# Surface phase diagram of a GaAs(001) model from chemical-potential bounds

Which reconstruction is stable on a III–V (001) surface at a given substrate temperature and arsenic pressure? The answer takes three steps: write the surface free energy as a straight line in the arsenic chemical potential, find the lowest line, and convert chemical potential into pressure and temperature.

## Premises and conventions

Group III stands for Ga and group V for As. Chemical potentials $\mu$ are counted per atom, except $\mu_{\rm bulk}$, which is counted per III–V pair, and $\mu_2$, which is counted per V$_2$ molecule. $k$ is the Boltzmann constant. A site is one 1×1 cell of the unreconstructed (001) face.

1. The surface is in equilibrium with the compound beneath it and with a vapour of V$_2$ molecules at partial pressure $p$.
2. Each reconstruction is a perfect periodic structure without configurational entropy.
3. In every solid, the slab included, a V atom carries the same thermal free energy $f_V(T)$ and a III atom the same $f_{III}(T)$. Zero-point energies are included in the static energies $e$, and the $pV$ terms of solids are dropped.
4. The vapour is an ideal gas of rigid, harmonic rotors with a nondegenerate electronic ground state.

## Step 1: the surface free energy

A slab of area $A$ holds $N_{III}$ and $N_V$ atoms. At fixed $T$, $p$, $A$ and chemical potentials, a surface that exchanges atoms with reservoirs minimises

$$\gamma A = G_{\rm slab}-N_{III}\,\mu_{III}-N_V\,\mu_V .$$

Here $\gamma A$ is the sum over both faces. The back face is the same in all slabs compared, so its contribution is common to them.

Equilibrium with the compound requires $\mu_{III}+\mu_V=\mu_{\rm bulk}$. Eliminating $\mu_{III}$ gives

$$\gamma A = G_{\rm slab}-N_{III}\,\mu_{\rm bulk}-(N_V-N_{III})\,\mu_V .$$

One chemical potential remains, and its coefficient is minus the excess of V atoms over III atoms.

## Step 2: the allowed range

Let $\mu_V^{\rm el}$ and $\mu_{III}^{\rm el}$ belong to the condensed elements, and define $\Delta\mu=\mu_V-\mu_V^{\rm el}$. Neither element may condense on the surface:

$$\mu_V\le\mu_V^{\rm el},\qquad \mu_{III}\le\mu_{III}^{\rm el}.$$

By premise 3 the thermal parts cancel when the compound forms from its condensed elements. The free energy of formation therefore equals the enthalpy of formation:

$$\mu_{\rm bulk}-\mu_{III}^{\rm el}-\mu_V^{\rm el}=\Delta H_f=-|\Delta H_f| .$$

Hence $\mu_{III}-\mu_{III}^{\rm el}=-|\Delta H_f|-\Delta\mu$. This must not be positive, so

$$-|\Delta H_f|\le\Delta\mu\le 0 .$$

The range has width $|\Delta H_f|$. Its upper end is V-rich and its lower end is III-rich.

## Step 3: lines with fixed intercepts

Write $e_c$ for the static energy of a compound pair and $e_V$ for that of an atom in the condensed element V. Then

- $G_{\rm slab}=E_{\rm slab}+N_{III}f_{III}+N_Vf_V$,
- $\mu_{\rm bulk}=e_c+f_{III}+f_V$,
- $\mu_V=e_V+f_V+\Delta\mu$.

Substitution into the result of Step 1 cancels every $f$:

$$\gamma A=E_{\rm slab}-N_{III}e_c-(N_V-N_{III})e_V-(N_V-N_{III})\Delta\mu .$$

Divide by the number of sites and remove the common back-face part. Structure $i$ then has the surface free energy per site

$$\varphi_i(\Delta\mu)=g_i-\nu_i\,\Delta\mu ,$$

where $g_i$ does not depend on temperature and $\nu_i$ is the V excess per site of the upper face.

To assign $\nu_i$ to one face, count all atoms above a complete layer, and count that closing layer with weight one half. Another way of dividing the excess between the faces would shift all $\nu_i$ by one constant and leave their differences unchanged.

## Step 4: candidates that satisfy electron counting

Electron counting admits a structure if its electrons put two into every bond, two into every V dangling orbital and none into III dangling orbitals.

The three model structures below each have 8 sites per primitive cell. For c(4×4), the centred cell of 16 sites contains two primitive cells.

| Structure | Layers, top first (atoms per primitive cell) | Closing layer | Dimers |
|---|---|---|---|
| c(4×4) | V (6), V (8) | III | 3 in the top layer |
| (2×4) | V (4), III (6), V (8) | III | 2 in the top layer, 1 in the third |
| (4×2) | III (4), V (6), III (8) | V | 2 in the top layer, 1 in the third |

Each atom has four bonding orbitals, two pointing up and two pointing down. In a bulk bond a III atom supplies 3/4 electron and a V atom 5/4, which add up to 2. The lowest listed layer sends 16 bonds to the closing layer, so its share in them is reserved. The electrons available to the rest are

- c(4×4): $6\cdot5+8\cdot5-16\cdot\tfrac54$,
- (2×4): $4\cdot5+6\cdot3+8\cdot5-16\cdot\tfrac54$,
- (4×2): $4\cdot3+6\cdot5+8\cdot3-16\cdot\tfrac34$.

Bonds above the lowest listed layer number two for each atom in the layers above it, plus one per dimer. V orbitals left without a partner are dangling.

| Structure | Electrons available | Bonds | V dangling orbitals | Electrons needed |
|---|---|---|---|---|
| c(4×4) | 50 | 15 | 10 | 50 |
| (2×4) | 58 | 23 | 6 | 58 |
| (4×2) | 54 | 23 | 4 | 54 |

Supply equals demand in each row, so all three are admitted. The same layer counts give the excess per site:

$$\nu_{c(4\times4)}=\frac{6+8-4}{8}=\frac54,\qquad
\nu_{(2\times4)}=\frac{4-6+8-4}{8}=\frac14,\qquad
\nu_{(4\times2)}=\frac{-4+6-8+4}{8}=-\frac14 .$$

## Step 5: the lower envelope

Number the structures 1, 2, 3 in the order c(4×4), (2×4), (4×2), so that $\nu_1>\nu_2>\nu_3$. Lines $i$ and $j$ cross where $\varphi_i=\varphi_j$:

$$\Delta\mu_{ij}=\frac{g_i-g_j}{\nu_i-\nu_j}.$$

Since $\varphi_i-\varphi_j=-(\nu_i-\nu_j)(\Delta\mu-\Delta\mu_{ij})$, the structure with the larger V excess is lower above the crossing. Structure 2 is therefore the lowest of the three for

$$\Delta\mu_{23}<\Delta\mu<\Delta\mu_{12}.$$

This interval exists if $\Delta\mu_{23}<\Delta\mu_{12}$. Multiplying out the positive denominators turns the condition into

$$g_2<\frac{(\nu_2-\nu_3)\,g_1+(\nu_1-\nu_2)\,g_3}{\nu_1-\nu_3}.$$

In words, the intercept of the middle structure must lie below the straight line that joins the other two in a plot of $g$ against $\nu$. If this condition holds, $\Delta\mu_{12}$ and $\Delta\mu_{23}$ are boundaries of the phase diagram where they lie within the range of Step 2.

## Step 6: from chemical potential to pressure

For $N$ molecules with single-molecule partition function $q$, the free energy is $F=-kT\ln(q^N/N!)$. Stirling's formula gives $\mu_2=\partial F/\partial N=-kT\ln(q/N)$. With molecular mass $m$ and ground-state energy $\varepsilon_2$,

$$q=\frac{V}{\lambda^3}\,z_r z_v\,e^{-\varepsilon_2/kT},\qquad \lambda=\frac{h}{\sqrt{2\pi mkT}},\qquad z_r=\frac{T}{2\Theta_r},\qquad z_v=\frac{1}{1-e^{-\Theta_v/T}} .$$

The form of $z_r$ holds for $T\gg\Theta_r=\hbar^2/(2Ik)$, where $I$ is the moment of inertia. Its factor 2 is the symmetry number of two identical nuclei. Nuclear-spin factors are equal per atom in gas and solid and are left out of both. With $V/N=kT/p$,

$$\mu_2=\varepsilon_2+kT\ln\frac{p\lambda^3}{kT\,z_rz_v}.$$

For the solid, let each V atom act as three oscillators of characteristic temperature $\Theta_E$. Then $f_V=3kT\ln(1-e^{-\Theta_E/T})$.

Equilibrium between a molecule and two V atoms at the surface requires $2\mu_V=\mu_2(p,T)$. Insert $\mu_V=e_V+f_V+\Delta\mu$ and define $D=\varepsilon_2-2e_V$, the energy needed to form a molecule from the condensed element. Solving for $p$ yields

$$p=p_{\rm el}(T)\,e^{2\Delta\mu/kT},\qquad
p_{\rm el}(T)=\frac{kT}{\lambda^3}\,z_rz_v\left(1-e^{-\Theta_E/T}\right)^6e^{-D/kT}.$$

At $\Delta\mu=0$ the pressure is $p_{\rm el}$, the V$_2$ pressure in equilibrium with the condensed element. The allowed range of Step 2 becomes

$$p_{\rm el}\,e^{-2|\Delta H_f|/kT}\le p\le p_{\rm el}.$$

## Step 7: why the boundaries are nearly straight

A boundary has a fixed value $\Delta\mu_*\le0$. Put $b=1/T$ and measure $p$ and $b$ in fixed units. The factors $kT$, $\lambda^{-3}$ and $z_r$ together vary as $T^{7/2}$, so

$$\ln p=\text{const}-\frac{D-2\Delta\mu_*}{k}\,b-\tfrac72\ln b-\ln(1-e^{-\Theta_vb})+6\ln(1-e^{-\Theta_Eb}).$$

Its first derivative is $d\ln p/db=-\Lambda/k$, with

$$\Lambda=D-2\Delta\mu_*+\tfrac72kT+\frac{k\Theta_v}{e^{\Theta_v/T}-1}-\frac{6k\Theta_E}{e^{\Theta_E/T}-1}.$$

Because $e^x-1\ge x$, the last term is at most $6kT$ in size. Hence $\Lambda>D-2\Delta\mu_*-\tfrac52kT$. For $D>\tfrac52kT$ this is positive, and the boundary pressure rises with temperature.

The second derivative is

$$\frac{d^2\ln p}{db^2}=T^2\left[\tfrac72+c\!\left(\frac{\Theta_v}{T}\right)-6\,c\!\left(\frac{\Theta_E}{T}\right)\right],\qquad c(x)=\left(\frac{x/2}{\sinh(x/2)}\right)^2 .$$

Since $\sinh y> y$ for $y>0$, $c$ lies between 0 and 1. The bracket then lies between $-5/2$ and $9/2$.

A twice-differentiable function departs from its chord by at most one eighth of the squared interval times the largest magnitude of its second derivative. Between temperatures $T_a<T_b$, the departure $\delta$ of $\ln p$ from a straight line in $1/T$ obeys

$$|\delta|\le\frac{9}{16}\,T_b^2\left(\frac1{T_a}-\frac1{T_b}\right)^2 .$$

This bound contains neither $D$ nor $\Delta\mu_*$, whereas the total change of $\ln p$ grows with $D-2\Delta\mu_*$. A boundary is nearly straight when that change is much larger than the bound.

## Numerical illustration

The atomic mass of As is 74.92 amu. All values in the next table are assumed parameters of the model, so the resulting phase diagram belongs to the model.

| Assumed parameter | Value |
|---|---|
| $\lvert\Delta H_f\rvert$ | 0.7 eV |
| $g_1$, c(4×4) | 0.8 eV per site |
| $g_2$, (2×4) | 1.0 eV per site |
| $g_3$, (4×2) | 1.3 eV per site |
| $D$ | 2.0 eV |
| Bond length of V$_2$ | 2.1 Å |
| Vibrational wavenumber of V$_2$ | 430 cm$^{-1}$ |
| Oscillator wavenumber of the solid | 150 cm$^{-1}$ |

A wavenumber $w$ corresponds to the temperature $\Theta=hcw/k$, with $c$ here the speed of light. For two equal atoms of mass $m/2$ at distance $r$, $I=mr^2/4$.

**Boundaries in chemical potential.** Step 5 gives $\Delta\mu_{12}=$ −0.200 eV and $\Delta\mu_{23}=$ −0.600 eV. Both lie inside the allowed range, and $\Delta\mu_{23}<\Delta\mu_{12}$. All three structures therefore appear.

**Boundaries in pressure.** Step 6 converts these values and the two limits into V$_2$ pressures in Pa:

| Line | 700 K | 800 K | 1000 K |
|---|---|---|---|
| V-rich limit, $\Delta\mu=0$ | 0.349 | 19.2 | 4950 |
| c(4×4) / (2×4) | 4.60 × 10⁻⁴ | 0.0579 | 47.7 |
| (2×4) / (4×2) | 7.99 × 10⁻¹⁰ | 5.28 × 10⁻⁷ | 0.00443 |
| III-rich limit, $\Delta\mu=-\lvert\Delta H_f\rvert$ | 2.90 × 10⁻¹¹ | 2.90 × 10⁻⁸ | 4.35 × 10⁻⁴ |

**Straightness.** From 700 K to 1000 K, $\ln p$ on the c(4×4)/(2×4) boundary rises by 11.6. Step 7 limits its departure from a straight line to 0.103. At the midpoint in $1/T$ the computed departure has magnitude 0.0239.

**An operating point.** At 800 K and 0.001 Pa, inverting the pressure relation gives

$$\Delta\mu=\tfrac12kT\ln\frac{p}{p_{\rm el}},$$

which equals −0.340 eV. The surface free energies per site are 1.225 eV for c(4×4), 1.085 eV for (2×4) and 1.215 eV for (4×2). The (2×4) structure is stable.

**Heating at constant pressure.** Hold the V$_2$ pressure at 0.001 Pa and solve $p_{\rm el}(T)\,e^{2\Delta\mu_*/kT}=p$ for each line:

| Temperature interval | Stable structure in the model |
|---|---|
| 593 K to 714 K | c(4×4) |
| 714 K to 960 K | (2×4) |
| 960 K to 1020 K | (4×2) |

Heating at constant V$_2$ pressure lowers $\Delta\mu$ and takes the surface from the V-rich to the III-rich structure. The first and last temperatures mark the limits set by condensation of element V and element III.

Step 6 turns the two limits and the two boundaries in $\Delta\mu$ into curves of V$_2$ pressure against temperature, plotted here with the assumed parameters of the model held fixed. Between neighbouring curves, from top to bottom, the stable structures are c(4×4), (2×4) and (4×2). The horizontal line at 0.001 Pa crosses these three regions in the same order as the temperature rises.

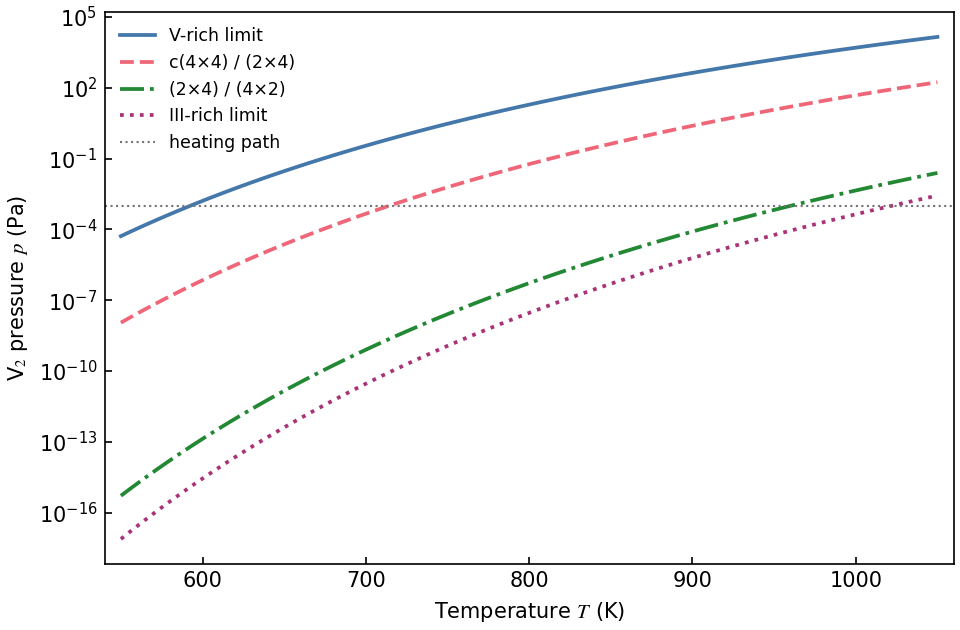

